# Sharp walls in the Kittel–Mitsui–Furuichi domain width

## Statement

A plate of thickness $h$ without electrodes has its polar axis $c$ along the surface normal. It is divided into stripes of equal width $w$ with polarisation $+P_s$ and $-P_s$, so the period is $2w$. Let $\sigma$ be the wall energy per wall area, $\varepsilon_a$ and $\varepsilon_c$ the relative permittivities across and along the polar axis, $\varepsilon_e$ that of the medium outside, and

$$E=\varepsilon_e+\sqrt{\varepsilon_a\varepsilon_c}.$$

For walls of zero thickness the equilibrium width is

$$w_0=\left[\frac{\pi^3\varepsilon_0E\,\sigma h}{7\zeta(3)P_s^2}\right]^{1/2}.$$

The assumption examined here is the zero thickness. If the polarisation crosses each wall as $P_s\tanh(x/\delta)$, the first correction for $\delta\ll w_0$ is

$$\frac{\Delta w}{w_0}=-\frac{\pi^4}{42\,\zeta(3)}\left(\frac{\delta}{w_0}\right)^2\left[\ln\frac{2w_0}{\pi^2\delta}+\Lambda-1\right],\qquad \Lambda=1.985.$$

**Premises.** The surfaces carry no screening charge. The dielectric response is linear and uniform. The wall profile is the same at every depth, and $\sigma$ and $\delta$ do not depend on $w$. The two faces are decoupled, which requires $\exp(-\pi h\sqrt{\varepsilon_a/\varepsilon_c}/w)\ll1$.

## Where the assumption enters

The bound charge per area is $P(x)$ on the top face and $-P(x)$ on the bottom face. With the origin on a wall,

$$P(x)=\sum_{n\ \mathrm{odd}}p_n\sin k_nx,\qquad k_n=\frac{n\pi}{w}.$$

Sharp walls make $P(x)$ a square wave, with $p_n=4P_s/(n\pi)$. This is the step at which the assumption enters.

To give the walls a thickness, convolve the square wave with $\operatorname{sech}^2(x/\delta)/(2\delta)$. This turns a single step into $P_s\tanh(x/\delta)$. The Fourier transform of the kernel is $(\pi k\delta/2)/\sinh(\pi k\delta/2)$, hence

$$p_n=\frac{4P_s}{n\pi}\,\frac{nt}{\sinh nt},\qquad t=\frac{\pi^2\delta}{2w}.$$

## Proof

**Field energy.** Inside the plate, $\varepsilon_a\partial_x^2\phi+\varepsilon_c\partial_z^2\phi=0$. Each harmonic therefore decays away from its face at the rate $k_n\sqrt{\varepsilon_a/\varepsilon_c}$; outside it decays at the rate $k_n$. The jump of the normal displacement gives the potential amplitude at the face,

$$\phi_n=\frac{p_n}{\varepsilon_0k_nE}.$$

One face stores $\tfrac14\sum p_n\phi_n$ per area. Two faces, together with one wall per width $w$, give the energy per plate area

$$F(w)=\frac{\sigma h}{w}+\frac{8P_s^2w}{\pi^3\varepsilon_0E}\,S(t),\qquad S(t)=\sum_{n\ \mathrm{odd}}\frac{1}{n^3}\left(\frac{nt}{\sinh nt}\right)^2.$$

For $t=0$ the sum is $S(0)=7\zeta(3)/8$, and minimising $F$ gives $w_0$.

**Small wall thickness.** Define

$$g(x)=\frac1{x^2}-\frac1{\sinh^2x},\qquad g(0)=\frac13.$$

Then

$$S(0)-S(t)=t^2\sum_{n\ \mathrm{odd}}\frac{g(nt)}{n}.$$

Expanding each term in $t$ would leave the divergent sum of $1/n$, so the sum is taken by parts. Let $H(X)$ be the sum of $1/n$ over odd $n\le X$. For large $X$,

$$H(X)=\tfrac12\left(\ln X+\gamma_E+\ln2\right)+O(1/X),$$

where $\gamma_E$ is Euler's constant. Since $g$ vanishes at infinity,

$$\sum_{n\ \mathrm{odd}}\frac{g(nt)}{n}=-\int_0^\infty H(x/t)\,g'(x)\,dx.$$

The logarithmic form of $H$ may be inserted as $t\to0$, because $g'(x)=O(x)$ at the origin and $O(x^{-3})$ at infinity make the remainder vanish. With $-\int_0^\infty g'\,dx=1/3$,

$$S(t)=\frac{7\zeta(3)}8-\frac{t^2}{6}\left[\ln\frac1t+\Lambda\right]+o(t^2).$$

Integration by parts on either side of $x=1$ gives the constant as

$$\Lambda=\gamma_E+\ln2+3\int_0^1\frac{g(x)-1/3}{x}\,dx+3\int_1^\infty\frac{g(x)}{x}\,dx.$$

**New minimum.** Insert $t=\pi^2\delta/(2w)$ and write $B=7\zeta(3)P_s^2/(\pi^3\varepsilon_0E)$. To this order

$$F(w)=\frac{\sigma h}{w}+Bw-\frac{K}{w}\left[\ln\frac{2w}{\pi^2\delta}+\Lambda\right],\qquad K=\frac{\pi P_s^2\delta^2}{3\varepsilon_0E}.$$

The last term has the $1/w$ form of the wall energy, apart from the logarithm, and the opposite sign when the bracket is positive. Setting $dF/dw=0$ gives

$$w^2=\frac1B\left\{\sigma h-K\left[\ln\frac{2w}{\pi^2\delta}+\Lambda-1\right]\right\}.$$

Put $w=w_0$ in the logarithm, expand the square root to first order, and use

$$\frac{K}{\sigma h}=\frac{K}{Bw_0^2}=\frac{\pi^4\delta^2}{21\,\zeta(3)w_0^2}.$$

This is the stated correction. ∎

## Size in a barium titanate c-plate

The lattice constant across the polar axis of tetragonal BaTiO₃ is $a=3.994$ Å (compiled value at 300 K, listed by Wikipedia). The model plate has an assumed wall parameter $\delta=2a=0.799$ nm. Its other assumed parameters are

- $P_s=0.25$ C/m²
- $\sigma=0.01$ J/m²
- $\varepsilon_a=2000$ and $\varepsilon_c=100$

The outside is vacuum, $\varepsilon_e=1$. In the table, the first-order shift comes from the stated correction, and the full shift from the minimum of $F(w)$ with the series $S(t)$ summed numerically.

| $h$ (nm) | $w_0$ (nm) | $t$ at $w_0$ | first-order $\Delta w/w_0$ (%) | full $\Delta w/w_0$ (%) |
|---:|---:|---:|---:|---:|
| 20 | 6.84 | 0.576 | −4.04 | −3.91 |
| 100 | 15.3 | 0.258 | −1.23 | −1.23 |
| 1000 | 48.4 | 0.0815 | −0.184 | −0.184 |

In all three model plates the finite wall thickness narrows the domains. The first-order shift agrees with the full one to better than a tenth of its size.

How thin can the plate be before the first-order correction fails? The plot shows both shifts against $h$, with $\delta=0.799$ nm and the other model parameters held at the values listed above. The curves nearly coincide for thick plates and separate visibly below about 20 nm, where the full shift levels off while the first-order formula increasingly overstates the narrowing.

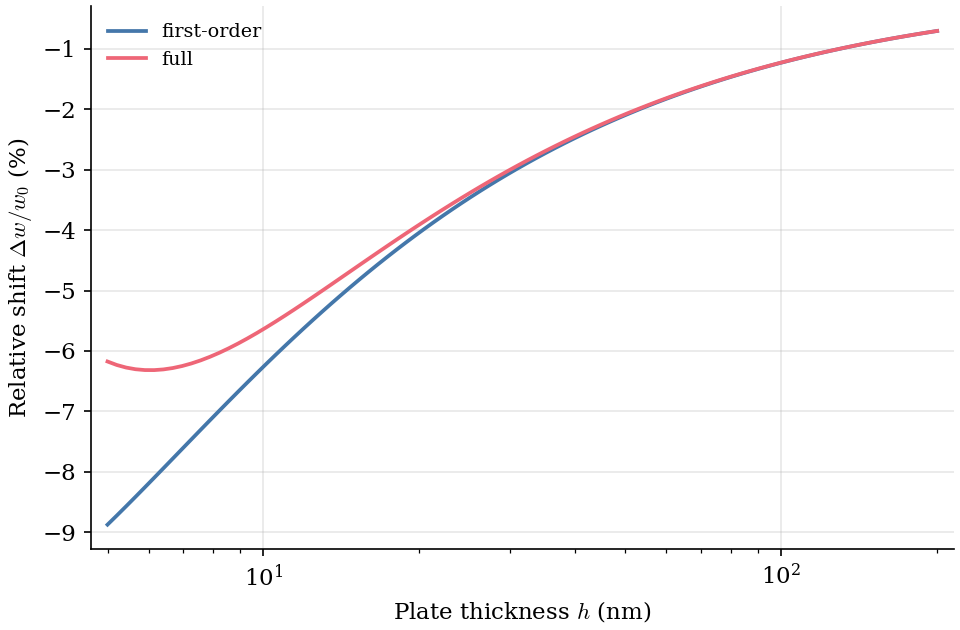

The decoupling premise also holds in these plates: at $w=w_0$ the factor $\exp(-\pi h\sqrt{\varepsilon_a/\varepsilon_c}/w)$ is 1.4 × 10⁻¹⁸ for the thinnest, and it falls with thickness because $h/w_0\propto h^{1/2}$.

Since $w_0^2\propto h$, the relative correction varies as $1/h$ times a bracket that grows logarithmically with $h$. For fixed $\delta$ and $\sigma$ it therefore tends to zero as the plate becomes thick, and the sharp-wall width is recovered.